\section*{MP2 energy of four-electron ions: limits and scaling}

For an ion with configuration $1s^2 2s^2$ and nuclear charge $Z$, the second-order M\o ller--Plesset (MP2) energy $E^{(2)}$ and the full correlation energy $E_c$ both grow in proportion to $Z$, with different slopes. In hartree,
\begin{equation}
E^{(2)} = -0.00598\,Z + O(1), \qquad E_c = -0.01173\,Z + O(1).
\end{equation}
Four dimensionless parameters organise the derivation: the charge $Z$, the perturbation strength $\lambda$, a mixing ratio $\eta$ and a fine-structure parameter $\sigma$. The numerical example is Si$^{10+}$, with $Z=14$.

\subsection*{Premises and conventions}

The nucleus is a fixed point charge, and the Hamiltonian $H$ is nonrelativistic until the section on fine structure. The reference $\Phi$ is the spherical, restricted Hartree--Fock determinant. All four electrons are correlated, and the orbital space is complete. In the two-electron integral $(pq|rs)$, orbitals $p,q$ belong to the first electron and $r,s$ to the second.

With $f$ the Fock operator and $\varepsilon_p$ its eigenvalues, the M\o ller--Plesset partition is
\begin{equation}
H(\lambda)=H_0+\lambda\,(H-H_0), \qquad H_0=\sum_{i=1}^{4} f(i).
\end{equation}
The energy $E^{(n)}$ is the coefficient of $\lambda^n$ in the eigenvalue $E(\lambda)$ that starts from $\Phi$. The Hartree--Fock energy is $E_{\rm HF}=E^{(0)}+E^{(1)}$, and $E_c=E(1)-E_{\rm HF}$. Single excitations drop out of the second order by Brillouin's theorem, which leaves
\begin{equation}\label{eq:mp2}
E^{(2)}=-\frac14\sum_{ijab}\frac{|(ai|bj)-(aj|bi)|^2}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j}.
\end{equation}
Here $i,j$ run over occupied and $a,b$ over virtual spin orbitals, the continuum included. We assume that orbitals, orbital energies and perturbation sums can be expanded term by term in $1/Z$. The limit $Z\to\infty$ is taken first, at fixed $n$ and $\lambda$.

\subsection*{Dimensional analysis}

The constants $\hbar$, $m_e$ and $e^2/4\pi\epsilon_0$ form one length, the Bohr radius $a_0$, and one energy, the hartree $E_h$. They form no dimensionless combination, so an energy of the ion is $E_h$ times a function of $Z$. Measuring energies in $E_h$ and lengths in $a_0/Z$ gives
\begin{equation}
H=Z^2\sum_i h(i)+Z\sum_{i<j}\frac1{r_{ij}}, \qquad h=-\frac12\nabla^2-\frac1r .
\end{equation}
The repulsion is of relative order $1/Z$, and the orbitals tend to the eigenfunctions of $h$. Their energies are $-Z^2/2\nu^2$, with $\nu$ the principal quantum number.

Because $2s$ and $2p$ share $\nu=2$, every state with a $1s^2$ core and two electrons in $\nu=2$ has the leading energy $-5Z^2/4$. We call this set of states the shell. The cheapest way out of it is the promotion of one electron from $\nu=2$ to $\nu=3$, which costs $(1/8-1/18)Z^2=5Z^2/72$. A denominator that leads out of the shell is therefore of order $Z^2$. A denominator inside the shell comes from the repulsion and is of order $Z$.

A term of order $n$ has $n$ matrix elements of $H-H_0$, each at most of order $Z$, and $n-1$ denominators. If $m$ of the denominators lead out of the shell, the term scales at most as
\begin{equation}\label{eq:count}
\frac{Z^n}{Z^{2m}\,Z^{\,n-1-m}}=Z^{1-m}.
\end{equation}
In a two-electron ion $1s^2$ every excitation changes a principal quantum number. There $m=n-1$ and $E^{(n)}=O(Z^{2-n})$, so each order beyond the second vanishes as $Z\to\infty$. In the four-electron ion $m=0$ is possible in every order, and every order can contribute a term linear in $Z$.

\subsection*{Integrals and the Fock gap}

The terms with $m=0$ need the hydrogenic radial functions, normalised to $\int_0^\infty P^2\,dr=1$:
\begin{equation}
P_{1s}=2re^{-r},\qquad P_{2s}=\frac{r(2-r)e^{-r/2}}{2\sqrt2},\qquad P_{2p}=\frac{r^2e^{-r/2}}{2\sqrt6}.
\end{equation}
With $r_<$ and $r_>$ the smaller and larger of $r$ and $r'$, the Slater integrals are
\begin{equation}
\begin{aligned}
F^L(a,b)&=\iint P_a^2(r)\,\frac{r_<^L}{r_>^{L+1}}\,P_b^2(r')\,dr\,dr',\\
G^L(a,b)&=\iint P_a(r)P_b(r)\,\frac{r_<^L}{r_>^{L+1}}\,P_a(r')P_b(r')\,dr\,dr'.
\end{aligned}
\end{equation}
Each integrand is a polynomial times an exponential on either side of $r=r'$. Integration gives the following values, which are multiplied by $Z$ to give hartree.

\begin{center}
\begin{tabular}{llll}
\hline
Pair & $F^0$ & Exchange & Quadrupole\\
\hline
$1s,2s$ & $17/81$ & $G^0=16/729$ & \\
$1s,2p$ & $59/243$ & $G^1=112/2187$ & \\
$2s,2s$ & $77/512$ & & \\
$2s,2p$ & $83/512$ & $G^1=45/512$ & \\
$2p,2p$ & $93/512$ & & $F^2=45/512$\\
\hline
\end{tabular}
\end{center}

The angular integration makes the exchange integral of an $s$ orbital with one real $p$ orbital equal to $G^1/3$. Hence
\begin{equation}
(2s\,2p|2s\,2p)=KZ+O(1),\qquad K=\frac{15}{512}.
\end{equation}
Each doubly occupied orbital adds twice its Coulomb integral, minus its exchange integral, to an orbital energy. The $1s^2$ core therefore raises $2p$ above $2s$ by $\kappa Z$, where
\begin{equation}
\kappa=2F^0(1s,2p)-\tfrac13G^1(1s,2p)-2F^0(1s,2s)+G^0(1s,2s)=\frac{464}{6561}.
\end{equation}
The $2s^2$ pair adds $2F^0(2s,2p)-K$ to the $2p$ level and $F^0(2s,2s)$ to the $2s$ level. The terms $-Z^2/8$ cancel in the difference, and
\begin{equation}
\varepsilon_{2p}-\varepsilon_{2s}=\gamma Z+O(1),\qquad \gamma=\kappa+\frac{37}{256}=0.2153.
\end{equation}

\subsection*{Large $Z$: the two slopes}

Three double excitations of \eqref{eq:mp2} stay in the shell with a nonzero numerator: $2s^2\to 2p_x^2$, $2p_y^2$ and $2p_z^2$. Each has the matrix element $KZ$ and the denominator $2\gamma Z$. With the abbreviations $w=K\sqrt{3}=0.05074$ and $\Delta=2\gamma=0.4305$, their sum is $e_2Z$, where
\begin{equation}\label{eq:e2}
e_2=-\frac{3}{2}\frac{K^2}{\gamma}=-\frac{w^2}{\Delta}=-0.005981.
\end{equation}

The slope of $E_c$ follows from first-order degenerate perturbation theory in $1/Z$. The shell contains two even-parity $^1S$ states: $\Phi$, and the normalised sum of the three $2p^2$ determinants just named. Their coupling is $KZ\sqrt{3}=wZ$.

For real $2p$ orbitals the angular integrals give $(xx|xx)=F^0+\frac{4}{25}F^2$, $(xx|yy)=F^0-\frac{2}{25}F^2$ and $(xy|xy)=\frac{3}{25}F^2$. The repulsion within the $2p^2\,{}^1S$ pair is thus $(xx|xx)+2(xy|xy)=F^0+2F^2/5$. The expectation value of $H$ in this state lies above that in $\Phi$ by $DZ$, with
\begin{equation}
D=2\kappa+F^0(2p,2p)+\tfrac25F^2(2p,2p)-F^0(2s,2s)=2\kappa+\frac{17}{256}=0.2078.
\end{equation}
The MP2 denominator exceeds this separation by
\begin{equation}
b=\Delta-D=\frac{57}{256}=0.2227.
\end{equation}
The core term $\kappa$ cancels in $b$, which is made of repulsion integrals within $\nu=2$.

The separation of the two states under $H(\lambda)$ is $[(1-\lambda)\Delta+\lambda D]Z$. After subtraction of $E^{(0)}+\lambda E^{(1)}$ and division by $Z$, the Hamiltonian in this pair of states and its lower eigenvalue are
\begin{equation}\label{eq:elam}
\begin{pmatrix}0&\lambda w\\ \lambda w&\Delta-\lambda b\end{pmatrix},\qquad
e(\lambda)=\frac12\left[\Delta-\lambda b-\sqrt{(\Delta-\lambda b)^2+4\lambda^2w^2}\right].
\end{equation}
Setting $\lambda=1$ gives $E_c=e_cZ+O(1)$, with
\begin{equation}\label{eq:ec}
e_c=\frac12\left[D-\sqrt{D^2+4w^2}\right]=-0.011727.
\end{equation}
As $Z\to\infty$, MP2 recovers 51.0\% of the correlation energy, and its error grows as $0.00575\,Z$ hartree. Relative to the total energy, which is of order $Z^2$, the same error falls as $1/Z$.

\subsection*{Towards small $Z$: the constant term}

By \eqref{eq:count}, the leading correction to $e_2Z$ is independent of $Z$. It has two sources. First, the change of the orbitals at order $1/Z$ turns the exchange integral into $KZ+K_0$ and the gap into $\gamma Z+\gamma_0$, which defines the constants $K_0$ and $\gamma_0$. Second, the excitations that leave the shell have numerators and denominators of order $Z^2$. Expanding the quotient in \eqref{eq:e2} and adding these excitations gives
\begin{equation}\label{eq:const}
E^{(2)}=e_2Z+e_2\left(\frac{2K_0}{K}-\frac{\gamma_0}{\gamma}\right)+c+O(1/Z).
\end{equation}
The constant $c$ is the sum \eqref{eq:mp2} evaluated with the eigenfunctions and eigenvalues of $h$, with the terms $2s^2\to2p^2$ omitted. No term of $c$ is positive, so any part of the sum bounds $c$ from above.

We take the part that excites the $1s^2$ pair. It equals $-\langle\chi|A^{-1}|\chi\rangle$, where $\chi$ is the projection of $r_{12}^{-1}|1s^2\rangle$ on the virtual pair space. The operator $A=h(1)+h(2)+1$ is positive on that space. For any virtual pair function $u$, the Cauchy--Schwarz inequality gives
\begin{equation}
\langle\chi|A^{-1}|\chi\rangle\ \ge\ \frac{|\langle u|\chi\rangle|^2}{\langle u|A|u\rangle}.
\end{equation}
Let $u$ be the normalised $^1S$ pair of two orbitals with angular momentum $l\ge1$ and radial function proportional to $r^{l+1}e^{-\zeta r}$. These orbitals are orthogonal to $1s$ and $2s$ by symmetry. Their kinetic energy is $\zeta^2/2$ and their mean value of $1/r$ is $\zeta/(l+1)$. The coupling is $|\langle u|\chi\rangle|=g_l/\sqrt{2l+1}$, where $g_l$ is the integral $G^l$ between $1s$ and the trial orbital. Integration gives
\begin{equation}
g_l=\frac{4(2l+5)\,\zeta^{2l+3}}{(1+\zeta)^{2l+5}},\qquad
A_l=\langle u|A|u\rangle=\zeta^2-\frac{2\zeta}{l+1}+1 .
\end{equation}
Since $A$ does not mix different $l$, the bounds for different $l$ add. Any positive exponents are allowed, and the choice $\zeta=1+l/2$ for $l=1,2,3$ yields
\begin{equation}\label{eq:bound}
c\ \le\ -\sum_{l=1}^{3}\frac{g_l^2}{(2l+1)A_l}=-0.0268.
\end{equation}

Two crossovers mark the small-$Z$ side of the expansion. The leading in-shell denominator $\Delta Z$ equals the smallest leading out-of-shell denominator $5Z^2/72$ at
\begin{equation}
Z_1=\frac{72\Delta}{5}=6.20.
\end{equation}
The separation of denominators used in \eqref{eq:count} requires $Z\gg Z_1$. The linear term of \eqref{eq:const} equals the out-of-shell constant at
\begin{equation}
Z_2=\frac{c}{e_2}\ \ge\ 4.48.
\end{equation}
Below $Z_2$ the constant $c$ is the larger of the two in magnitude, and above $Z_2$ the linear term is.

\subsection*{Small and large $\lambda$: all orders}

Expanding \eqref{eq:elam} about $\lambda=0$ gives $E^{(n)}=e_nZ+O(1)$ for $n\ge2$. The first coefficient is \eqref{eq:e2}, and the next two are
\begin{equation}
e_3=-\frac{w^2b}{\Delta^2},\qquad e_4=-\frac{w^2(b^2-w^2)}{\Delta^3}.
\end{equation}
The ratio $E^{(3)}/E^{(2)}$ tends to $b/\Delta=0.517$, so raising $Z$ does not suppress the third order against the second.

For the general order, define $R=\sqrt{b^2+4w^2}=0.2447$, $x=b/R=0.9099$ and $\tau=\lambda R/\Delta$. The square root in \eqref{eq:elam} becomes $\Delta\sqrt{1-2x\tau+\tau^2}$. The Legendre polynomials $\mathcal P_n(x)$ have the generating function $(1-2x\tau+\tau^2)^{-1/2}$. Multiplying it by $1-2x\tau+\tau^2$ shows that the coefficient of $\tau^n$ in $\sqrt{1-2x\tau+\tau^2}$ is $\mathcal P_n-2x\mathcal P_{n-1}+\mathcal P_{n-2}$. The recurrence $(2n-1)x\mathcal P_{n-1}=n\mathcal P_n+(n-1)\mathcal P_{n-2}$ then gives, for $n\ge2$,
\begin{equation}\label{eq:en}
e_n=-\frac{\Delta}{2}\left(\frac{R}{\Delta}\right)^{n}\frac{\mathcal P_{n-2}(x)-\mathcal P_n(x)}{2n-1}.
\end{equation}
Every order for which $\mathcal P_{n-2}(x)\ne\mathcal P_n(x)$ is therefore linear in $Z$. The table lists the first six, with the linear term for Si$^{10+}$ in millihartree.

\begin{center}
\begin{tabular}{rrrr}
\hline
$n$ & $e_n$ & $e_nZ$ for Si$^{10+}$ & Partial sum, \% of $e_c$\\
\hline
2 & $-0.005981$ & $-83.7$ & 51.0\\
3 & $-0.003093$ & $-43.3$ & 77.4\\
4 & $-0.001517$ & $-21.2$ & 90.3\\
5 & $-0.000699$ & $-9.8$ & 96.3\\
6 & $-0.000297$ & $-4.2$ & 98.8\\
7 & $-0.000112$ & $-1.6$ & 99.8\\
\hline
\end{tabular}
\end{center}

The square root has branch points at $\lambda=\Delta/(b\pm2iw)$. The series of slopes thus has the radius of convergence
\begin{equation}
\lambda_*=\frac{\Delta}{R}=1.76.
\end{equation}
Because $\lambda_*>1$, the coefficients \eqref{eq:en} sum to $e_c$. For real $\lambda>\lambda_*$ the root is expanded in $1/\tau$ instead, with the result
\begin{equation}
e(\lambda)=-\frac{b+R}{2}\,\lambda+\frac{\Delta}{2}(1+x)+O(1/\lambda).
\end{equation}
The crossover at $\lambda_*$ separates a quadratic from a linear dependence on $\lambda$. The two diagonal elements in \eqref{eq:elam} cross at $\lambda=\Delta/b=1.93$, and beyond that point the lower state has more $2p^2$ than $2s^2$ weight.

The full slope pulls away from its second-order term as $\lambda$ grows, as the figure shows by plotting $e(\lambda)/\lambda^2$ and its partial sums at the hydrogenic values of $w$, $\Delta$ and $b$. MP2 is the constant $e_2$, only 51.0\% of the value $e_c$ that the full curve reaches at the physical point $\lambda=1$. The sum through $n=7$ follows the full curve closely there, but departs from it near $\lambda_*=1.76$, beyond which the series diverges.

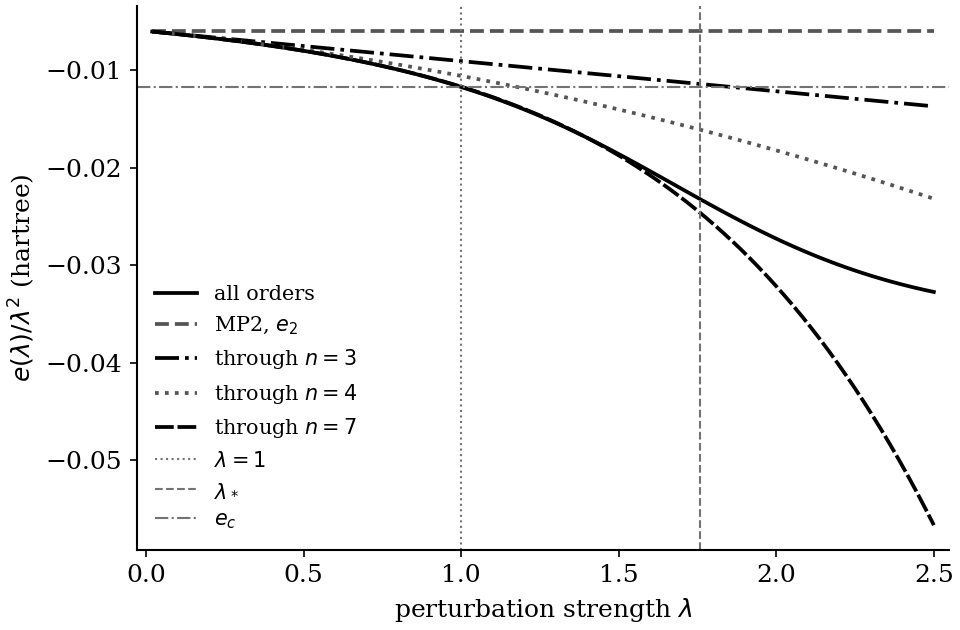

\subsection*{Weak and strong mixing}

The mixing ratio $\eta=2w/D$ compares the coupling of the two configurations with their separation. Treating $w$ as a free parameter at fixed $D$ and $\Delta$, we expand \eqref{eq:ec} at both ends:
\begin{equation}
e_c=
\begin{cases}
-\dfrac{w^2}{D}\left[1-\dfrac{\eta^2}{4}+O(\eta^4)\right], & \eta\ll1,\\[2ex]
-w+\dfrac D2-\dfrac{D^2}{8w}+O(D\eta^{-3}), & \eta\gg1.
\end{cases}
\end{equation}
The crossover lies at $\eta=1$, where the branch points of $\sqrt{1+\eta^2}$ end the convergence of both series. The fraction recovered by MP2 is, from \eqref{eq:e2} and \eqref{eq:ec},
\begin{equation}\label{eq:ratio}
\frac{e_2}{e_c}=\frac{D}{\Delta}\cdot\frac{1+\sqrt{1+\eta^2}}{2}.
\end{equation}
The second factor behaves as $1+\eta^2/4$ at small $\eta$ and as $(\eta+1)/2$ at large $\eta$. Even for vanishing coupling the fraction tends to $D/\Delta$, because MP2 divides by the Fock separation $\Delta$ where the weak-mixing limit of $e_c$ divides by $D$. The fraction equals one at $w^2=\Delta b$, that is at $\eta=2.98$.

The hydrogenic integrals fix $\eta=0.488$, on the weak-mixing side and independent of $Z$. The weight of $2p^2$ in the lower state is
\begin{equation}
p=\frac12\left(1-\frac{1}{\sqrt{1+\eta^2}}\right)=0.0507.
\end{equation}
The two factors in \eqref{eq:ratio} are 0.483 and 1.056. The shortfall of MP2 thus comes from the denominator, and the mixing factor offsets a small part of it.

\subsection*{Fine structure: a crossover at high $Z$}

The speed of light brings in a second dimensionless constant, the fine-structure constant $\alpha$. We define a model that keeps the orbitals and Coulomb integrals above and adds to each one-electron level its first-order Dirac shift,
\begin{equation}
\delta\varepsilon_{\nu j}=-\frac{\alpha^2Z^4}{2\nu^3}\left(\frac{1}{j+1/2}-\frac{3}{4\nu}\right).
\end{equation}
The levels $2s$ and $2p_{1/2}$ move together, and $2p_{3/2}$ lies above them by $\alpha^2Z^4/32$. We write this splitting as $\sigma Z$ and take $Z\to\infty$ at fixed
\begin{equation}
\sigma=\frac{\alpha^2Z^3}{32}.
\end{equation}
The mean field of the closed $s$ shells is spherical and independent of spin, so the two Fock gaps are $\gamma Z$ and $(\gamma+\sigma)Z$.

The $2p^2\,{}^1S$ state is a sum with equal amplitudes over three time-reversed pairs of spin orbitals. One pair has $j=1/2$ and two have $j=3/2$. The state therefore has the amplitudes $\sqrt{1/3}$ and $\sqrt{2/3}$ on the $J=0$ states of $2p_{1/2}^2$ and $2p_{3/2}^2$, a statement that also fixes their phases. The orthogonal combination is $^3P_0$, which the repulsion does not couple to $\Phi$. Its repulsion energy $(xx|yy)-(xy|xy)$ is lower than that of $^1S$ by $t=\frac35F^2=27/512$. In the basis $2s^2$, $2p_{1/2}^2$, $2p_{3/2}^2$, the slope $e_c(\sigma)$ is the lowest eigenvalue of
\begin{equation}\label{eq:three}
\begin{pmatrix}
0&K&K\sqrt{2}\\
K&D-\frac23t&\frac{\sqrt{2}}{3}t\\
K\sqrt{2}&\frac{\sqrt{2}}{3}t&D-\frac13t+2\sigma
\end{pmatrix}.
\end{equation}
The same couplings, with the Fock denominators $\Delta$ and $\Delta+2\sigma$, give the MP2 slope
\begin{equation}\label{eq:e2s}
e_2(\sigma)=-\frac{K^2}{2\gamma}-\frac{K^2}{\gamma+\sigma}
=e_2\left[1-\frac23\,\frac{\sigma}{\gamma+\sigma}\right].
\end{equation}
Symbols without an argument keep their values at $\sigma=0$.

For small $\sigma$, the Hellmann--Feynman theorem gives the change of $e_c$ as $2\sigma$ times the weight $2p/3$ of $2p_{3/2}^2$. Hence
\begin{equation}
e_2(\sigma)=e_2\left(1-\frac{2\sigma}{3\gamma}\right)+O(\sigma^2),\qquad
e_c(\sigma)=e_c+\frac43\,p\,\sigma+O(\sigma^2).
\end{equation}
Both corrections raise the energy by an amount of order $\alpha^2Z^4$.

For large $\sigma$ the third state decouples. The upper left block of \eqref{eq:three}, with $D'=D-2t/3$, has the lower eigenvalue
\begin{equation}
e_\infty=\frac{D'}{2}-\sqrt{\frac{D'^2}{4}+K^2}=-0.004835
\end{equation}
and an eigenvector proportional to $(K,e_\infty)$. Second-order perturbation theory in the coupling to the third state, and the expansion of \eqref{eq:e2s}, give
\begin{equation}
\begin{aligned}
e_c(\sigma)&=e_\infty-\frac{(K^2+te_\infty/3)^2}{(K^2+e_\infty^2)\,\sigma}+O(\sigma^{-2}),\\
e_2(\sigma)&=\frac{e_2}{3}\left(1+\frac{2\gamma}{\sigma}\right)+O(\sigma^{-2}).
\end{aligned}
\end{equation}
In this limit MP2 recovers 41.2\% of the model's correlation energy. The MP2 slope is halfway between its two limits at $\sigma=\gamma$, which for the physical $\alpha$ means
\begin{equation}
Z_3=\left(\frac{32\gamma}{\alpha^2}\right)^{1/3}=50.6.
\end{equation}

MP2 falls short at every intermediate $\sigma$ as well. Let $B$ be the matrix \eqref{eq:three} without its first row and column, let $v=(K,K\sqrt{2})^T$, and let $B_0={\rm diag}(\Delta,\Delta+2\sigma)$. Then
\begin{equation}
e_c(\sigma)=-v^T[B-e_c(\sigma)]^{-1}v,\qquad e_2(\sigma)=-v^TB_0^{-1}v.
\end{equation}
The matrix $B-e_c(\sigma)$ is positive definite, because $D>t$ and $e_c(\sigma)<0$. Subtracting it from $B_0$ leaves $b+e_c(\sigma)$ times the unit matrix, plus $t$ times the projector on $^3P_0$. This difference is positive definite too, since $e_c(\sigma)$ does not decrease with $\sigma$ and $b+e_c=0.211$ is positive. Inversion reverses the order of positive definite matrices, so $|e_2(\sigma)|<|e_c(\sigma)|$ for all $\sigma\ge0$.

\subsection*{Numbers for Si$^{10+}$}

The table gives the leading term of each quantity at $Z=14$, without the terms of order $Z^0$. The last two rows belong to the fine-structure model, with $\sigma=0.00457$.

\begin{center}
\begin{tabular}{llrr}
\hline
Quantity & Term & hartree & eV\\
\hline
Fock gap & $\gamma Z$ & $3.014$ & $82.0$\\
Exchange integral & $KZ$ & $0.410$ & $11.2$\\
MP2 energy & $e_2Z$ & $-0.0837$ & $-2.28$\\
Correlation energy & $e_cZ$ & $-0.1642$ & $-4.47$\\
Part missed by MP2 & $(e_c-e_2)Z$ & $-0.0804$ & $-2.19$\\
MP2, with fine structure & $e_2(\sigma)Z$ & $-0.0826$ & $-2.25$\\
Correlation, with fine structure & $e_c(\sigma)Z$ & $-0.1600$ & $-4.35$\\
\hline
\end{tabular}
\end{center}

Silicon lies between $Z_1$ and $Z_3$. On the high-$Z$ side, $\sigma/\gamma=0.0212$ places it in the small-$\sigma$ regime. Fine structure reduces the magnitude of the MP2 term by 1.4\% and that of the correlation term by 2.5\%, which moves their ratio from 51.0\% to 51.6\%.

On the low-$Z$ side, the ratio of the in-shell denominator to the smallest out-of-shell denominator is $Z_1/Z=0.44$. By \eqref{eq:bound}, the constant $c$ in \eqref{eq:const} is at least 32\% of the linear MP2 term. For Si$^{10+}$ the out-of-shell excitations therefore outweigh the fine-structure correction to the MP2 energy by a factor of at least 23.